The doping of a semiconductor can be read from how its contact capacitance $C$ changes with voltage, but the reading needs an area. Here, model n-type silicon electrodes carry grooves of one shape at different sizes, so the true area $A_t$ is always twice the geometric area $A_g$. With $A_g$ in the formula, coarse grooves falsify the doping and fine ones don't. Why does the error vanish while the extra area remains?

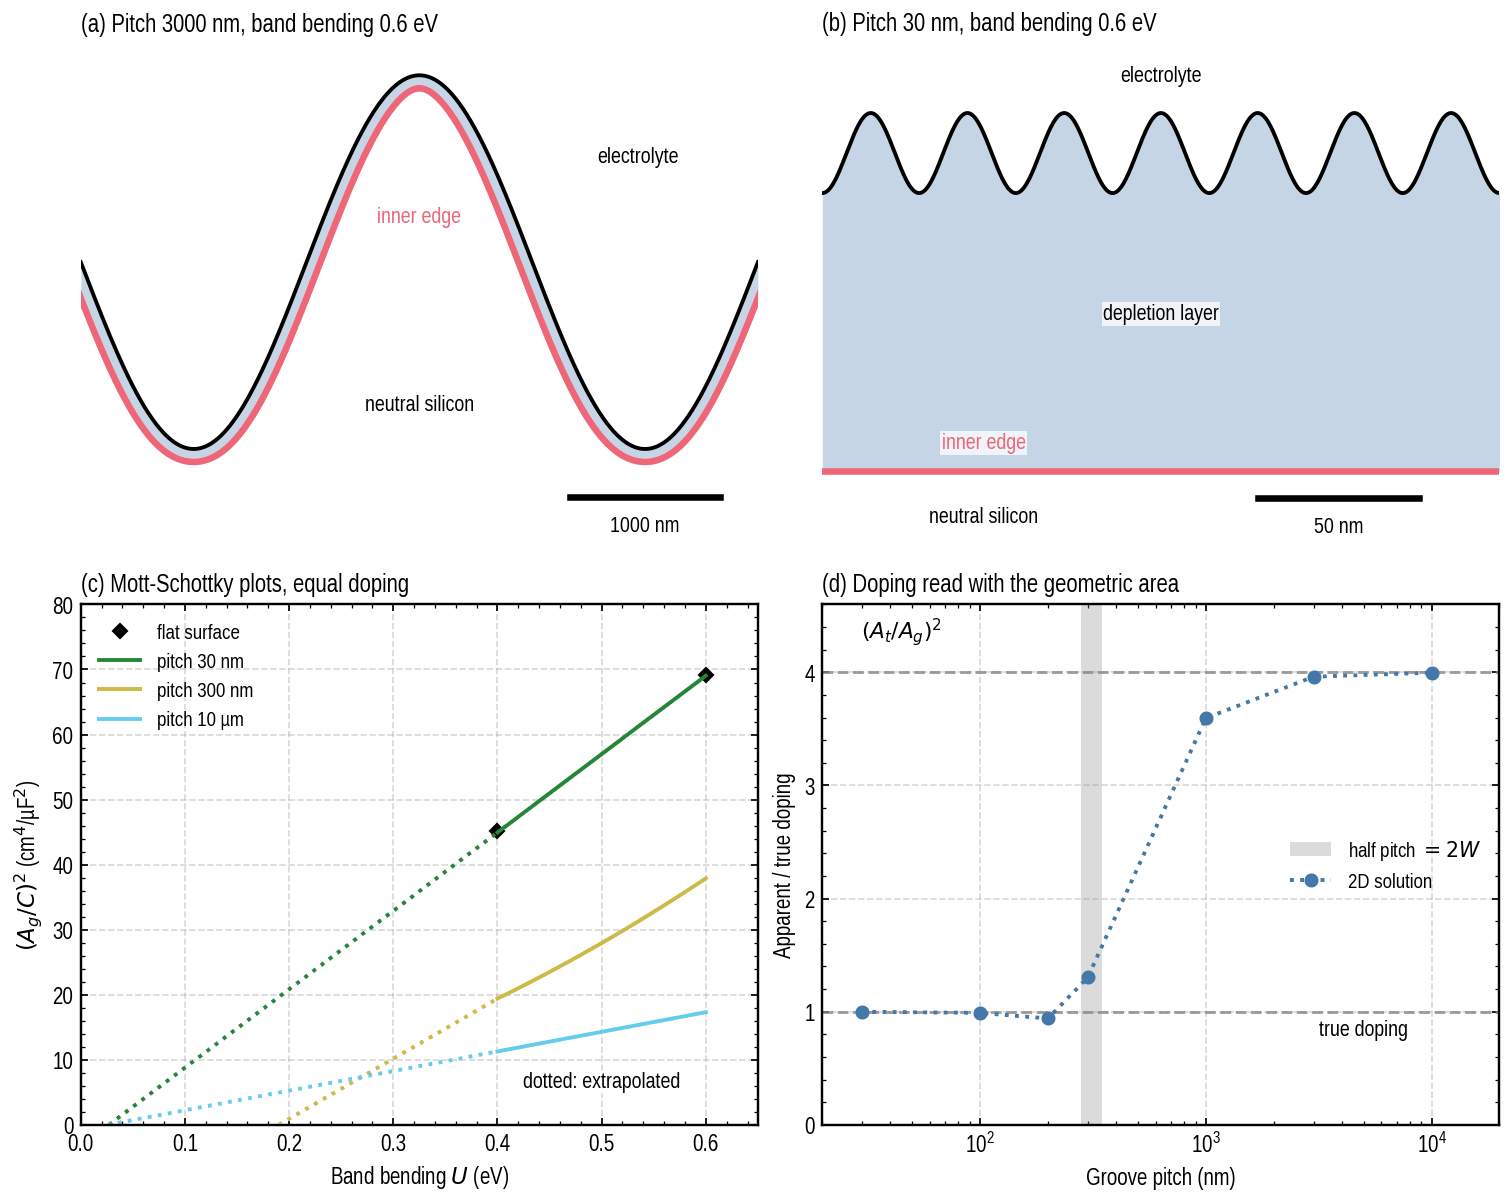

**1. Compare the red line with the black one.** Black is the silicon surface; red is where the layer emptied of electrons ends. Extra voltage uncovers new donor charge at the red edge. In (a) that edge follows every groove, so the whole surface counts. In (b) the ridges are already empty, and the edge that still moves has only the geometric area.

**2. Turn area into slope.** In (c), the inferred doping is inversely proportional to the slope. Between 0.4 and 0.6 eV the light blue line climbs from about 11 to 17, a rise of 6. Read the green line's rise over the same interval and divide it by 6. The result is the factor by which coarse grooves inflate the doping. It is the square of the area ratio, because the plot shows $1/C^2$.

**3. Check the foot of each line.** Green and light blue extrapolate to almost the same point, so a sound intercept doesn't certify the area. Yellow, the intermediate case, gives itself away by its curvature and its displaced foot.

**4. Find the changeover.** In (d), the grey band marks where half the pitch equals $2W$, with $W$ the layer width under a flat surface. A ridge is half a pitch wide at mid-height, so there the layers from its two walls just meet. Follow the computed points across the band: once the ridges fill, the error collapses.

So compare $W$ with the relief before correcting for roughness. At 30 nm pitch, dividing by $(A_t/A_g)^2$ would spoil a correct result. That point treats the donors as a smooth charge, although their mean spacing is about 22 nm.